Dear colleague,

The rise ΔS of the subthreshold swing of your p-channel transistor after negative-bias stress gives the density ΔDit of the added interface traps through

  ΔS = ln(10) (kT/q) q² ΔDit / Cox,  (1)

where Cox is the capacitance per area of the gate dielectric. I derive this from the premises below, find the factor by which a finite band bending modifies it, and then work one case with 2 nm of SiON.

Conventions and premises

The elementary charge q is positive, k is Boltzmann's constant, T is the temperature during the gate sweeps, and v = kT/q. The body is n-type, and source and body are grounded. Since the gate and drain voltages VG and VD are negative, I use U = −VG and V = −VD, and I write I for the magnitude of the drain current. The swing is the positive quantity

  S = dU/d(log₁₀ I),  (2)

in volts per decade of current. The depth x runs from the interface into the silicon. I write ψ(x) for minus the electrostatic potential, measured from the neutral body, so that a positive ψ bends the bands upward and attracts holes. Its surface value is ψs, and u = ψs/v. The trap density Dit counts states per area and per energy, which makes q²Dit a capacitance per area. The sign Δ means the value after stress minus the value before.

There are six premises.

(a) The channel is long and uniform, with width W and length L, so the electrostatics is one-dimensional. The gate is an ideal conductor. The dielectric carries no current and has thickness tox and permittivity εox, so Cox = εox/tox.

(b) The body has permittivity εs and a uniform density N of ionised donors. Its carriers are classical and obey Boltzmann statistics.

(c) The device is in weak inversion, which I describe in the depletion approximation: the space charge is qN down to a depth d and zero beyond, and the holes are left out of Poisson's equation. I take this to apply when u is large compared with 1 and the hole density at the surface is small compared with N.

(d) The drain current is carried by the holes in the depleted layer, with a mobility μ that is constant over the sweep. The drain bias satisfies V ≪ v, and I work to first order in V.

(e) Each trap has two charge states and is in equilibrium with the Fermi level at every point of the sweep. During a sweep no trap is created or removed, and all other charge in the dielectric stays fixed.

(f) The stress changes the trap density and the fixed charge. It leaves N, Cox, μ and the work function of the gate unchanged, and both sweeps use the same T and V.

The depleted layer

With my sign for ψ, Poisson's equation in the depleted layer reads d²ψ/dx² = qN/εs. Both ψ and its slope vanish at x = d, so two integrations give

  ψ(x) = ψs (1 − x/d)²,  d = λ√u,  λ = √(2εs v/(qN)).  (3)

The donor charge per area is Qd = qNd = √(2εs qNψs), and it is positive. Its derivative is the depletion capacitance per area,

  Cd = dQd/dψs = εs/d.  (4)

For given N and T, both Qd and Cd are fixed once u is fixed.

The current as a function of band bending

Let p₀ = ni²/N be the hole density in the neutral body, with ni the intrinsic density. By (b) the hole density at depth x is p₀ exp(ψ/v). I integrate it across the depleted layer with the variable z = (1 − x/d)√u, for which ψ/v = z² and dx = −λ dz. The number of holes per area is then

  P(u) = p₀ λ J(u),  J(u) = ∫ exp(z²) dz from 0 to √u.  (5)

Drift and diffusion together give a current equal to WqμP times the magnitude of the gradient of the hole quasi-Fermi potential along the channel. That potential changes by V from source to drain, so its gradient is of first order in V. For the current to this order, P may therefore be replaced by its equilibrium value, which is the same all along the channel. Integration over the length gives

  I = (W/L) qμV P(u).  (6)

The factor in front of P is constant during a sweep, and therefore d(ln I)/du = (dJ/du)/J. Differentiating (5) with respect to its upper limit gives dJ/du = exp(u)/(2√u). This is positive, so each current belongs to a single value of u. I define

  κ(u) = du/d(ln I) = 2√u exp(−u) J(u).  (7)

The substitution s = u − z² turns this into

  κ(u) = ∫ exp(−s) (1 − s/u)^(−1/2) ds from 0 to u.

For large u, I expand the root as 1 + s/(2u) + 3s²/(8u²) + … and extend the upper limit to infinity. The integrals of exp(−s) times 1, s and s² are 1, 1 and 2, which gives the asymptotic series

  κ = 1 + 1/(2u) + 3/(4u²) + ….  (8)

Thus κ tends to 1 for large u, and in that limit one decade of current takes a change of ln(10) kT/q in ψs. Setting κ = 1 is the same as taking the current to be proportional to exp(u).

Compared with the limit κ = 1, the full result (7) is higher at every band bending in the plot, and it approaches that limit only slowly as u grows. The series (8), cut after its second or its third term, falls short of (7) at the smallest u shown and follows it closely at large u. Since κ depends on u alone, the curves hold for any device and temperature that satisfy the premises.

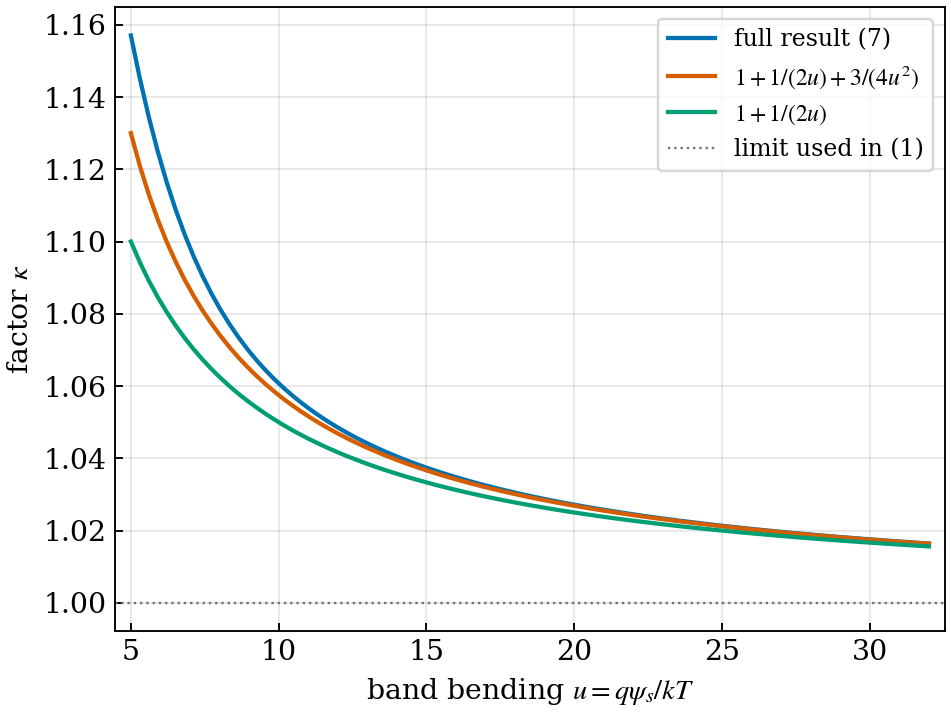

The charge in the traps

I measure the trap energy E from the valence-band edge at the surface and absorb any degeneracy factor into E. On this scale the Fermi level lies at η = η₀ − qψs, where η₀ is its height above the valence-band edge in the neutral body. By (e), a trap holds an electron with the probability

  f = 1/[1 + exp((E − η)/kT)].

A donor-like trap carries the mean charge q(1 − f). An acceptor-like trap carries −qf, which equals q(1 − f) − q. If there are Na acceptor-like traps per area, the interface charge per area is

  Qit = q ∫ Dit(E) (1 − f) dE − qNa,  (9)

where Dit includes both kinds and the integral covers all trap levels. The last term does not depend on ψs. In the first term I use dη/dψs = −q and the derivative

  ∂f/∂η = K(E − η) = 1/[4kT cosh²((E − η)/(2kT))].

The two minus signs cancel, and

  dQit/dψs = q² ⟨Dit⟩,  ⟨Dit⟩ = ∫ Dit(E) K(E − η) dE.  (10)

Donor-like and acceptor-like traps therefore contribute with the same sign: both become more positive as U rises.

The integral of K from η − a to η + a is tanh(a/(2kT)), which tends to 1 as a grows. Hence ⟨Dit⟩ is a weighted mean of the trap density around the Fermi level. For a = 5kT the weight outside the interval is 1.34 percent. If the density is constant inside that interval, ⟨Dit⟩ differs from this constant by at most that fraction of the largest departure from it outside. By a flat density I shall mean one that is constant over the range swept by η and over these thermal margins, so that the mean can be replaced by the constant.

The gate voltage and the swing

By Gauss's law, the charges Qd and Qit produce a field of (Qd + Qit)/εox throughout the dielectric, and so add (Qd + Qit)/Cox to U. A fixed sheet of charge σ per area at a distance ξ from the gate adds σ/εox to the field between itself and the gate. At given ψs it therefore adds (ξ/tox)σ/Cox to U. I write Qf for the sum of (ξ/tox)σ over all such sheets. Adding the potential drops in the silicon and in the dielectric gives

  U = U₀ + ψs + (Qd + Qit + Qf)/Cox,  (11)

where the constant U₀ is set by the work-function difference between gate and body. Positive charge thus moves the curve to more negative gate voltage.

During a sweep U₀ and Qf are constant, so (4) and (10) give

  dU/dψs = 1 + (Cd + q²⟨Dit⟩)/Cox.

From (7) and ln I = ln(10) log₁₀ I we have dψs/d(log₁₀ I) = ln(10) vκ. By the chain rule, the swing (2) is the product of these two derivatives:

  S = ln(10) (kT/q) κ [1 + (Cd + q²⟨Dit⟩)/Cox].  (12)

Before and after stress

Compare your two sweeps at equal drain current. By (f), the relation (6) between I and u is the same in both, so equal current means equal u. It follows that Qd, Cd, κ and η are also the same: the depletion capacitance is unchanged because of the way the comparison is made. Subtracting (11) for the two sweeps leaves the voltage shift at that current,

  ΔU = (ΔQit + ΔQf)/Cox,  (13)

and subtracting (12) leaves

  ΔS = ln(10) (kT/q) κ q² ⟨ΔDit⟩/Cox.  (14)

For a flat added density, ⟨ΔDit⟩ = ΔDit. In the limit of large u, where κ = 1, equation (14) then becomes (1). By (8), the leading relative correction to (1) is 1/(2u) = kT/(2qψs).

The traps present before stress have cancelled in (14), so their density need not be flat. The added fixed charge appears in (13) and is absent from (14), so it displaces the curve of log₁₀ I against U without changing its slope. The temperature in (14) is that of the sweeps; the stress temperature acts through the number of traps it leaves behind.

If the stress also multiplies the mobility by a constant r, contrary to (f), then by (6) equal u corresponds to a current I before stress and rI after it. A constant factor drops out of d(ln I), so (14) holds between these two points.

A finite current window

Suppose you read the swing between two currents I₁ and I₂ that are n = log₁₀(I₂/I₁) decades apart. The mean swing is Sm = [U(I₂) − U(I₁)]/n, and by (5) and (6) the band bendings at the two ends are related by

  J(u₂)/J(u₁) = 10ⁿ.  (15)

The fixed charge cancels between the two values of (13). For a flat added density, (10) shows that ΔQit rises across the window by q²ΔDit v(u₂ − u₁). Therefore ΔSm = q²ΔDit v(u₂ − u₁)/(nCox), and solving for the density gives

  ΔDit = Cox ΔSm/[ln(10) κm q kT],  κm = (u₂ − u₁)/(n ln(10)).  (16)

Since du = κ d(ln I), the factor κm is the mean of κ over ln I in the window. The Fermi level crosses an energy range kT(u₂ − u₁), and the number of added traps per area in that range is

  ΔNit = ΔDit kT (u₂ − u₁) = nCox ΔSm/q,  (17)

from which κm has dropped out. To locate the range in the gap, I equate the surface hole density p₀ exp(u) to ni exp((Ei − η)/kT), where Ei is the intrinsic level. With p₀ = ni²/N this gives

  η = Ei − kT [u − ln(N/ni)].  (18)

A numerical illustration

Take a p-channel silicon transistor with 2 nm of SiON, stressed at negative gate bias at 400 K and swept at 300 K before and after the stress. As a made-up reading, let the mean swing over 3 decades rise by 3 mV/decade.

For silicon I use compiled values at the sweep temperature: a static dielectric constant of 11.7 (Ioffe Institute) and a band gap of 1.12 eV (Wing 2021). The other parameters are assumed, so the results belong to this model transistor. They are a dielectric constant of 5 for the SiON, N = 10¹⁸ cm⁻³, ni = 10¹⁰ cm⁻³ with Ei at midgap, a flat initial trap density of 5 × 10¹⁰ cm⁻² eV⁻¹, and u₁ = 25 at the lower current.

These inputs give Cox = 2.21 × 10⁻⁶ F/cm² and ln(10) kT/q = 59.5 mV/decade. Equation (15) gives u₂ = 32.04, so κm = 1.019. Across the window Cd/Cox falls from 0.162 to 0.143. At the upper current the surface hole density is 0.82 percent of N, in keeping with (c). By (11) the mean swing before stress is 70.1 mV/decade, and the reading raises it to 73.1 mV/decade.

By (18), the Fermi level moves from 0.390 eV to 0.208 eV above the valence-band edge. This range, with a margin of 5kT on each side, lies inside the gap, and I take the added density to be flat there. Equation (1) then gives ΔDit = 6.96 × 10¹¹ cm⁻² eV⁻¹. Equation (16), which keeps the finite band bending, gives 6.84 × 10¹¹ cm⁻² eV⁻¹, so (1) is high by 1.9 percent.

To check the inversion, I spread the second value uniformly over the gap as donor-like traps and add an assumed fixed charge ΔQf/q = 2 × 10¹¹ cm⁻². Equations (9) and (13), with the full Fermi function, give shifts of 50.6 mV at I₁ and 59.6 mV at I₂. Their difference divided by n is 3.00 mV/decade, which recovers the reading. If the mobility had also fallen by an assumed factor r = 0.95 and you had kept the same two currents, (6) and (11) would give a ΔSm smaller by 0.37 percent.

For this model transistor, the rise of 3 mV/decade thus corresponds to ΔDit = 6.84 × 10¹¹ cm⁻² eV⁻¹, or by (17) to 1.24 × 10¹¹ added traps per cm² in the 0.182 eV that the Fermi level crosses.